# Andreev levels of a tanh kink in the pair potential

In a superconductor the pair potential $\Delta$ couples electron waves to hole waves and opens an energy gap around the Fermi level. If the two electrodes of a junction are held at a phase difference of $\pi$, which is what "π junction" means here, $\Delta$ can be taken positive in one electrode and negative in the other. A real, continuous $\Delta$ must then pass through zero in between. The states bound to this kink are called Andreev levels. We derive all of them for the profile

$$\Delta(x)=\Delta_0\tanh(x/a),\qquad \Delta_0>0,\quad a>0. \tag{1}$$

Here $x$ runs across the junction, $\Delta_0$ is the gap parameter of the electrodes, and $a$ sets the width of the kink.

The derivation has three stages. We first reduce the wave equation to two first-order equations for envelope functions. We then square these into two equations of Schrödinger form. Finally we remove the bound states of those equations one at a time until none is left, which yields both their energies and their number.

## 1. Premises and conventions

**Premise 1: mean-field pairing.** The pairing is spin-singlet and s-wave, with no vector potential and no spin-dependent term. An excitation has an electron amplitude $\psi_e$ and a hole amplitude $\psi_h$, which obey the Bogoliubov–de Gennes equations

$$H_0\psi_e+\Delta\,\psi_h=E\psi_e,\qquad \Delta^*\psi_e-H_0\psi_h=E\psi_h, \tag{2}$$

with $H_0=-\hbar^2\nabla^2/2m-E_F$. The energy $E$ is measured from the Fermi level. We count the eigenvalues of this two-component problem, of both signs, and add no spin factor.

**Premise 2: a clean, transparent junction.** There is one isotropic parabolic band, with the same mass $m$ and Fermi energy $E_F=\hbar^2k_F^2/2m$ everywhere. There is no barrier and no impurity scattering. The structure is uniform in the plane normal to $x$, and the electrodes extend to $x=\pm\infty$.

**Premise 3: a prescribed pair potential.** The function $\Delta(x)$ is an input and is not determined from a gap equation. It is real and smooth, has a bounded slope, and tends to nonzero limits at both ends. Sections 2 to 4 hold for any such function, and Section 5 specialises to Eq. (1).

**Premise 4: slow envelopes.** Let $k_x>0$ be the magnitude of the $x$ component of a Fermi wave vector, and let $v=\hbar k_x/m$. If that wave vector makes an angle $\theta$ with the junction normal, then $v=v_F\cos\theta$ with $v_F=\hbar k_F/m$. Define the length

$$\xi=\frac{\hbar v}{\Delta_0}.$$

We require $k_xa\gg1$ and $k_x\xi\gg1$. Under this premise we drop second derivatives of the envelopes and treat the two directions of travel along $x$ as independent. This is the Andreev approximation, and all results below are statements about the equations it produces.

## 2. The Andreev equations

By Premise 2 the wave vector $\mathbf k_\parallel$ in the plane of the junction is conserved. Choose $k_\parallel<k_F$, so that $k_x^2=k_F^2-k_\parallel^2$, and write each amplitude as a carrier wave times an envelope:

$$\begin{pmatrix}\psi_e\\ \psi_h\end{pmatrix}=e^{i\mathbf k_\parallel\cdot\mathbf r+i\sigma k_xx}\begin{pmatrix}f(x)\\ g(x)\end{pmatrix},\qquad \sigma=\pm1.$$

The sign $\sigma$ labels the direction of the carrier. A choice of $\mathbf k_\parallel$ and $\sigma$ is called a trajectory.

Apply $H_0$ to $\psi_e$ and divide by the carrier. With a prime for $d/dx$, the product rule gives

$$\left[\frac{\hbar^2(k_\parallel^2+k_x^2)}{2m}-E_F\right]f-i\sigma\hbar v f'-\frac{\hbar^2}{2m}f''.$$

The bracket vanishes because the carrier lies on the Fermi surface. For an envelope component $e^{iqx}$, the last term has $|q|/2k_x$ times the magnitude of the middle one, and Premise 4 drops it. The same steps apply to $\psi_h$. For real $\Delta$, Eq. (2) becomes the pair of Andreev equations

$$-i\sigma\hbar v f'+\Delta g=Ef, \tag{3a}$$

$$\Delta f+i\sigma\hbar v g'=Eg. \tag{3b}$$

A bound state is a solution that can be normalised to $\int(|f|^2+|g|^2)\,dx=1$. Integrals without limits run over the whole axis. Since $\Delta$ is bounded, Eqs. (3) make $f'$ and $g'$ square-integrable too. The envelopes therefore vanish at infinity, and integration by parts leaves no boundary terms.

To see what the electrodes allow, set $\Delta=\pm\Delta_0$ and take $f$ and $g$ proportional to $e^{iqx}$. Equations (3) become two linear algebraic equations, whose determinant vanishes when

$$E^2=\Delta_0^2+(\hbar vq)^2.$$

For $|E|>\Delta_0$ the wave number is real and the wave propagates. For $|E|<\Delta_0$ it is imaginary, and the amplitude decays over the length

$$\ell=\frac{\hbar v}{\sqrt{\Delta_0^2-E^2}}. \tag{4}$$

The length $\xi$ of Premise 4 is thus the decay length at the centre of the gap.

## 3. Squaring the equations

### A change of basis

In Eqs. (3), each unknown is differentiated in one equation and multiplied by $\Delta$ in the other. To bring both operations onto the same function, define

$$\phi_-=\frac{f+i\sigma g}{\sqrt2},\qquad \phi_+=\frac{g+i\sigma f}{\sqrt2}.$$

The inverse is

$$f=\frac{\phi_--i\sigma\phi_+}{\sqrt2},\qquad g=\frac{\phi_+-i\sigma\phi_-}{\sqrt2}. \tag{5}$$

The transformation is unitary, so $|f|^2+|g|^2=|\phi_-|^2+|\phi_+|^2$ and the normalisation keeps its form.

Add $i\sigma$ times Eq. (3a) to Eq. (3b), using $\sigma^2=1$:

$$\hbar v(f+i\sigma g)'+\Delta(f+i\sigma g)=E(g+i\sigma f).$$

Next add $i\sigma$ times Eq. (3b) to Eq. (3a):

$$-\hbar v(g+i\sigma f)'+\Delta(g+i\sigma f)=E(f+i\sigma g).$$

With the operators

$$A=\hbar v\frac{d}{dx}+\Delta,\qquad A^\dagger=-\hbar v\frac{d}{dx}+\Delta,$$

these two equations read

$$A\phi_-=E\phi_+,\qquad A^\dagger\phi_+=E\phi_-. \tag{6}$$

Integration by parts shows that $A^\dagger$ is the adjoint of $A$, because $\Delta$ is real. The sign $\sigma$ has dropped out, so the two directions of travel have the same spectrum.

### The partner operators

Apply $A^\dagger$ to the first of Eqs. (6) and use the second. Then apply $A$ to the second and use the first. This gives

$$A^\dagger A\,\phi_-=E^2\phi_-,\qquad AA^\dagger\phi_+=E^2\phi_+.$$

For any function $\phi$, the first product expands to

$$A^\dagger A\phi=-\hbar^2v^2\phi''-\hbar v(\Delta\phi)'+\hbar v\Delta\phi'+\Delta^2\phi.$$

The terms in $\Delta\phi'$ cancel and leave $-\hbar v\Delta'\phi$. Reversing the order of the operators reverses the sign of that term. Writing $H_-=A^\dagger A$ and $H_+=AA^\dagger$, we have

$$H_\mp=-\hbar^2v^2\frac{d^2}{dx^2}+\Delta^2\mp\hbar v\Delta'. \tag{7}$$

Each is a one-dimensional Schrödinger operator with eigenvalue $E^2$, in the potential $\Delta^2\mp\hbar v\Delta'$. Two operators that factorise in opposite order like this are called a supersymmetric pair. We need three of their properties.

**No eigenvalue is negative.** If $H_-\phi=\lambda\phi$ with $\phi$ normalisable, integration by parts gives

$$\lambda\int|\phi|^2dx=\int\phi^*A^\dagger A\phi\,dx=\int|A\phi|^2dx\ge0. \tag{8}$$

Hence $\lambda\ge0$, and $\lambda=0$ holds precisely when $A\phi=0$. The same argument applies to $H_+$ with $A^\dagger$ in place of $A$.

**The positive bound eigenvalues are shared.** If $H_-\phi=\lambda\phi$ with $\lambda>0$, then

$$H_+(A\phi)=A(A^\dagger A\phi)=\lambda A\phi.$$

By Eq. (8), $A\phi$ has a finite, nonzero norm, so it is a bound state of $H_+$ with the same eigenvalue. In the same way $A^\dagger$ carries bound states of $H_+$ back to those of $H_-$.

**Each positive eigenvalue gives two Andreev levels.** Take a bound state $\phi_-$ of $H_-$ with $\lambda>0$. Choose either sign in $E=\pm\sqrt\lambda$ and set $\phi_+=A\phi_-/E$. The first of Eqs. (6) holds by construction, and the second holds because $A^\dagger\phi_+=\lambda\phi_-/E=E\phi_-$. By Eq. (8) the two components have equal norms.

Conversely, a bound solution of Eqs. (6) with $E\ne0$ must have $\phi_-\ne0$, since otherwise $\phi_+=A\phi_-/E$ would vanish too. It therefore comes from a bound state of $H_-$. Squaring has neither lost nor added a level at nonzero energy.

## 4. The zero mode

At $E=0$, Eqs. (6) separate into $A\phi_-=0$ and $A^\dagger\phi_+=0$. Each is a first-order linear equation, with the solution

$$\phi_\mp(x)=C_\mp\exp\left[\mp\frac{1}{\hbar v}\int_0^x\Delta(x')\,dx'\right], \tag{9}$$

where $C_\mp$ are constants. Far from the junction the integral grows as $\Delta(\pm\infty)\,x$, so there are three cases.

- If $\Delta(-\infty)<0<\Delta(+\infty)$, the integral tends to $+\infty$ at both ends. Then $\phi_-$ is normalisable, while $\phi_+$ diverges and requires $C_+=0$.
- If $\Delta(+\infty)<0<\Delta(-\infty)$, the roles are exchanged: $\phi_+$ is normalisable and $C_-=0$.
- If the two limits have the same sign, each function diverges at one end, and there is no bound state at zero energy.

A real pair potential that has opposite signs in the two electrodes thus binds one state at $E=0$ on each trajectory. The existence and the energy of this zero mode follow from the sign change alone. Changing the width of the kink, making it asymmetric or adding a real local bump changes the wave function through Eq. (9) and leaves the energy at zero.

For the profile (1), the integral in Eq. (9) is $\Delta_0a\ln\cosh(x/a)$. Introduce the dimensionless width

$$\nu=\frac{\Delta_0a}{\hbar v}=\frac{a}{\xi}. \tag{10}$$

The zero mode is then

$$\phi_-=C_0\cosh^{-\nu}(x/a),\qquad \phi_+=0. \tag{11}$$

To normalise it, substitute $t=\tanh y$, for which $dy=dt/(1-t^2)$ and $\cosh^{-2}y=1-t^2$. For $s>0$ this gives Euler's beta integral:

$$J(s)=\int\cosh^{-2s}y\,dy=\int_{-1}^{1}(1-t^2)^{s-1}dt=\frac{\sqrt\pi\,\Gamma(s)}{\Gamma(s+\tfrac12)}.$$

Hence $C_0=[aJ(\nu)]^{-1/2}$. The probability density falls to half its peak where $\cosh^{2\nu}(x/a)=2$, so its full width at half maximum is

$$W=2a\operatorname{arcosh}\left(2^{1/(2\nu)}\right). \tag{12}$$

## 5. All bound states of the tanh kink

### A family of wells

Measure position by $y=x/a$ and energy by $\epsilon=Ea/\hbar v$. For any real $s$, define

$$B_s=\frac{d}{dy}+s\tanh y,\qquad B_s^\dagger=-\frac{d}{dy}+s\tanh y,$$

so that $A=(\hbar v/a)B_\nu$ for the profile (1). Define also

$$L_s=-\frac{d^2}{dy^2}-s(s+1)\operatorname{sech}^2y,$$

where $\operatorname{sech}y=1/\cosh y$. For $s>0$ this operator describes a potential well of depth $s(s+1)$.

The derivative of $\tanh y$ is $\operatorname{sech}^2y$, and $\tanh^2y=1-\operatorname{sech}^2y$. The two potentials of Eq. (7) therefore take the form

$$s^2\tanh^2y\mp s\operatorname{sech}^2y=s^2-s(s\pm1)\operatorname{sech}^2y.$$

In terms of the operators,

$$B_s^\dagger B_s=L_s+s^2,\qquad B_sB_s^\dagger=L_{s-1}+s^2. \tag{13}$$

The partner of each well is a member of the same family, with $s$ lowered by one. This property is called shape invariance. At $s=\nu$, the equation for $\phi_-$ reads

$$L_\nu\phi_-=(\epsilon^2-\nu^2)\,\phi_-, \tag{14}$$

so what remains is to find the bound eigenvalues of $L_\nu$.

### What a bound eigenvalue can be

The potential in $L_s$ decays exponentially, so at large $|y|$ the solutions approach those of the free equation. For a positive eigenvalue they oscillate, and for eigenvalue zero they approach a combination of $1$ and $y$. Neither kind is normalisable. A bound eigenvalue must therefore be negative, say $-\kappa^2$, with a wave function that decays as $e^{-\kappa|y|}$. By Eq. (14), every bound Andreev level lies inside the gap, $|E|<\Delta_0$.

Bound eigenvalues are also nondegenerate. Two solutions with the same eigenvalue have a constant Wronskian. If both decay, that constant is zero, and the solutions are proportional.

### One step down the ladder

Let $s>0$. The results of Sections 3 and 4 apply to $B_s$, since $s\tanh y$ is a real profile that passes from negative to positive values. They show that $B_s^\dagger B_s$ has the zero mode $\cosh^{-s}y$, that $B_sB_s^\dagger$ has no zero mode, and that all other bound eigenvalues of the two operators coincide. Subtracting $s^2$ from both, as in Eq. (13), gives the following rule.

**For $s>0$, the bound eigenvalues of $L_s$ are $-s^2$ together with the bound eigenvalues of $L_{s-1}$, all of which lie above $-s^2$.**

### The end of the ladder

Let $N$ be the smallest integer with $N\ge\nu$. The numbers $\nu,\nu-1,\dots,\nu-N+1$ are all positive, so the rule can be applied $N$ times in succession. It produces the eigenvalues

$$-\nu^2,\quad-(\nu-1)^2,\quad\dots,\quad-(\nu-N+1)^2, \tag{15}$$

and leaves those of $L_{\nu-N}$ to be found.

For $s=\nu-N$ we have $-1<s\le0$, so $-s(s+1)\ge0$ and the well has become flat or repulsive. For any normalisable $\phi$ with finite kinetic energy,

$$\int\phi^*L_s\phi\,dy=\int\left[\left|\frac{d\phi}{dy}\right|^2-s(s+1)\operatorname{sech}^2y\,|\phi|^2\right]dy\ge0.$$

This operator has no negative eigenvalue, and therefore no bound state. The list (15) is complete.

### The spectrum

Insert the eigenvalue $-(\nu-n)^2$ into Eq. (14):

$$\epsilon_n^2=\nu^2-(\nu-n)^2=n(2\nu-n).$$

Restoring the units gives the result:

$$\boxed{E_n^2=\left(\frac{\hbar v}{a}\right)^2n(2\nu-n),\qquad n=0,1,2,\dots,\quad n<\nu.} \tag{16}$$

We write $E_n$ for the non-negative root. The index $n=0$ gives the single zero mode, and each $n\ge1$ gives the pair $\pm E_n$. A trajectory thus carries $2N-1$ bound eigenvalues. Under Premises 1 to 4, Eq. (16) holds for every $\nu>0$, with no expansion in the width of the kink.

Since $\hbar v/a=\Delta_0/\nu$, the levels and their decay lengths from Eq. (4) can also be written as

$$E_n=\Delta_0\sqrt{1-\left(1-\frac n\nu\right)^2},\qquad \ell_n=\frac{a}{\nu-n}. \tag{17}$$

The inequality $n<\nu$ is strict. At $\nu=n$ the energy reaches the gap edge, the decay length diverges, and the state cannot be normalised.

## 6. The wave functions

The ladder can be climbed in the opposite direction. Evaluating $B_s^\dagger B_sB_s^\dagger$ with each of the two relations (13) gives

$$L_sB_s^\dagger=B_s^\dagger L_{s-1}.$$

So $B_s^\dagger$ turns a bound state of $L_{s-1}$ into one of $L_s$ with the same eigenvalue. Start from the lowest state of $L_{\nu-n}$, which is $\cosh^{n-\nu}y$, and climb $n$ steps. Up to normalisation, the component $\phi_-$ of level $n$ is

$$u_n=B_\nu^\dagger B_{\nu-1}^\dagger\cdots B_{\nu-n+1}^\dagger\cosh^{n-\nu}y.$$

The derivative of $\cosh^{-s}y$ is $-s\tanh y\cosh^{-s}y$. Carrying out one step and two steps, we find

$$u_1=(2\nu-1)\tanh y\,\cosh^{1-\nu}y,$$

$$u_2=(2\nu-3)\left[(2\nu-1)\tanh^2y-1\right]\cosh^{2-\nu}y,$$

valid for $\nu>1$ and $\nu>2$ respectively.

The other component follows from $\phi_+=B_\nu\phi_-/\epsilon$. For the first excited pair, $\epsilon=\pm\sqrt{2\nu-1}$ and $B_\nu u_1=(2\nu-1)\cosh^{1-\nu}y$, so

$$\phi_-=\pm C_1\sqrt{2\nu-1}\,\tanh y\,\cosh^{1-\nu}y,\qquad \phi_+=C_1\cosh^{1-\nu}y.$$

The two components have equal norms by Section 3, which fixes $C_1=[2aJ(\nu-1)]^{-1/2}$.

In every bound state $\phi_-$ and $\phi_+$ can be chosen real, because the operators that generate them are real. Equation (5) then gives

$$|f|^2=|g|^2=\tfrac12\left(\phi_-^2+\phi_+^2\right).$$

Each bound state is therefore half electron and half hole at every point.

## 7. Consequences

### Width of the kink

For $\nu\le1$, that is $a\le\xi$, the index $n=0$ is the only one allowed by Eq. (16). To take the abrupt limit, write

$$\nu\ln\cosh\frac xa=\frac{|x|}{\xi}+\frac a\xi\ln\frac{1+e^{-2|x|/a}}{2}.$$

The last term vanishes as $a\to0$ at fixed $\xi$, so the zero mode tends to a multiple of $e^{-|x|/\xi}$. Its size is then set by the decay length of the electrodes.

As the kink widens, a new pair of levels leaves the gap edges each time $a$ passes a whole multiple of $\xi$. By Eq. (17), each $E_n$ with $n\ge1$ then falls steadily as $\nu$ grows. Equation (16) can be rearranged to

$$E_n=\sqrt{2n\hbar v\,\Delta_0/a}\;\sqrt{1-n/2\nu}.$$

For $n/\nu\to0$ the second factor tends to one. The low levels of a wide kink thus grow as $\sqrt n$ and are set by the slope $\Delta'(0)=\Delta_0/a$.

### Angle of the trajectory

Since $v=v_F\cos\theta$, we have $\nu=\nu_0/\cos\theta$ with $\nu_0=\Delta_0a/\hbar v_F$. An oblique trajectory has a larger $\nu$, so it binds at least as many levels as the normal one, and each excited level lies lower. The zero mode stays at $E=0$ for every angle.

The allowed angles are those that satisfy Premise 4. With $\xi_0=\hbar v_F/\Delta_0$, its conditions read $k_Fa\cos\theta\gg1$ and $k_F\xi_0\cos^2\theta\gg1$, which exclude grazing trajectories.

### A phase difference other than π

To see what the reality of $\Delta$ contributes, relax Premise 3 for this one step and add a constant imaginary part $i\eta$ to the profile (1). By Eq. (2), the left side of Eq. (3a) gains $i\eta g$ and that of Eq. (3b) gains $-i\eta f$.

The zero mode has $g=-i\sigma f$ by Eq. (5). For it, the two new terms equal $\sigma\eta f$ and $\sigma\eta g$. The same wave function therefore still solves the equations, now with $E=\sigma\eta$.

The electrodes now have the gap parameter $\Delta_\infty=\sqrt{\Delta_0^2+\eta^2}$. The phase of the left electrode exceeds that of the right by $\chi=\pi-2\arctan(\eta/\Delta_0)$, so $\cos(\chi/2)=\eta/\Delta_\infty$ and

$$E=\sigma\Delta_\infty\cos(\chi/2).$$

For this family of profiles, the zero modes of the two directions of travel are two branches that cross at $\chi=\pi$.

## 8. Numerical illustration: a transparent π junction between Nb electrodes

We represent the two niobium electrodes and the link between them by the model of Section 1. All four parameters below are assumed round values, so the results belong to the model and are not data for niobium.

| Assumed parameter | Value |
|---|---|
| Gap parameter $\Delta_0$ | 1.5 meV |
| Fermi velocity $v_F$ | 3.0 × 10⁵ m/s |
| Fermi wave number $k_F$ | 10 nm⁻¹ |
| Kink width $a$ | 300 nm |

Consider two trajectories, one at normal incidence and one oblique, with $\cos\theta$ equal to 0.5.

At normal incidence the decay length at the centre of the gap is $\xi_0$ = 132 nm. The energy scale is $\hbar v/a$ = 0.658 meV, and Eq. (10) gives $\nu$ = 2.28. This lies between 2 and 3, so $n=0,1,2$ are allowed and there are five bound eigenvalues.

On the oblique trajectory $\xi$ = 65.8 nm, $\hbar v/a$ = 0.329 meV and $\nu$ = 4.56. This lies between 4 and 5, so $n$ runs from 0 to 4 and there are nine bound eigenvalues.

Premise 4 is met on both. At normal incidence $k_xa$ = 3000 and $k_x\xi$ = 1320. On the oblique trajectory these products are 1500 and 329.

Equations (16) and (17) give the levels and decay lengths. Each nonzero entry $E_n$ has a partner at $-E_n$.

| $n$ | $E_n$, normal (meV) | $\ell_n$, normal (nm) | $E_n$, oblique (meV) | $\ell_n$, oblique (nm) |
|---|---|---|---|---|
| 0 | 0 | 132 | 0 | 65.8 |
| 1 | 1.24 | 235 | 0.938 | 84.3 |
| 2 | 1.49 | 1080 | 1.24 | 117 |
| 3 | not bound | – | 1.41 | 193 |
| 4 | not bound | – | 1.49 | 538 |

The oblique levels $n=2$ and $n=4$ coincide with the normal levels $n=1$ and $n=2$. This follows from Eq. (17): the energy depends on the ratio $n/\nu$, and halving $\cos\theta$ doubles $\nu$.

At normal incidence the zero mode has a width $W$ = 339 nm, from Eq. (12). The first excited level lies above it by an energy that corresponds to a frequency $E_1/2\pi\hbar$ = 300 GHz, or a temperature $E_1/k_B$ = 14.4 K. The second lies 0.011 meV below the gap edge, and its decay length is 3.6 times the kink width.

Narrowing the kink at fixed $\Delta_0$ and $v_F$ removes the normal-incidence pair $n=2$ when $a$ reaches 263 nm, and the pair $n=1$ when $a$ reaches 132 nm. Below that width this trajectory retains one bound state, the zero mode required by the sign change of $\Delta$.

Each excited level leaves the gap edge at $\nu=n$ and falls as the kink widens, while the zero mode stays at $E=0$. The curves are the non-negative levels of Eq. (17) against $\nu=a/\xi$ for $\Delta_0$ = 1.5 meV, drawn along the gap edge for $\nu\le n$, where the level is not bound. The vertical lines mark the normal trajectory, $\nu$ = 2.28, and the oblique one, $\nu$ = 4.56, which cross two and four bound excited levels respectively.

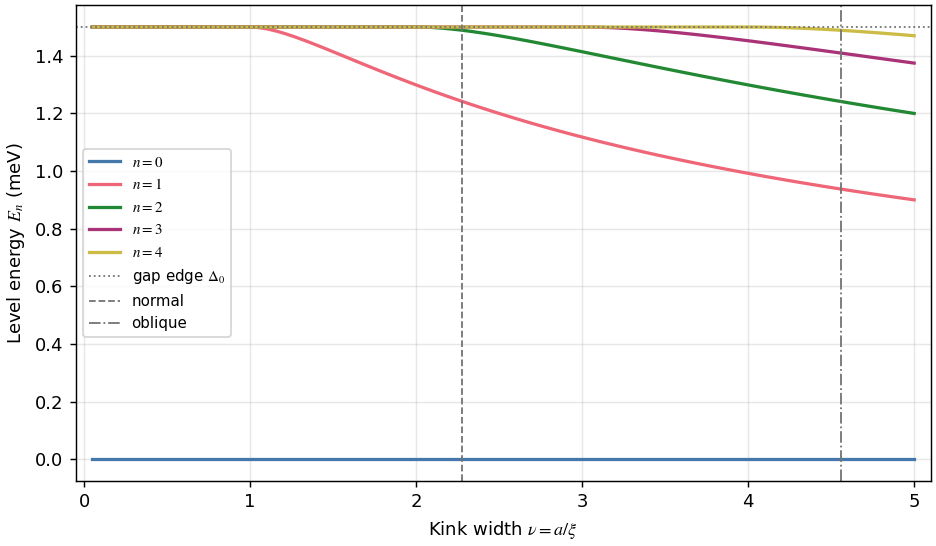

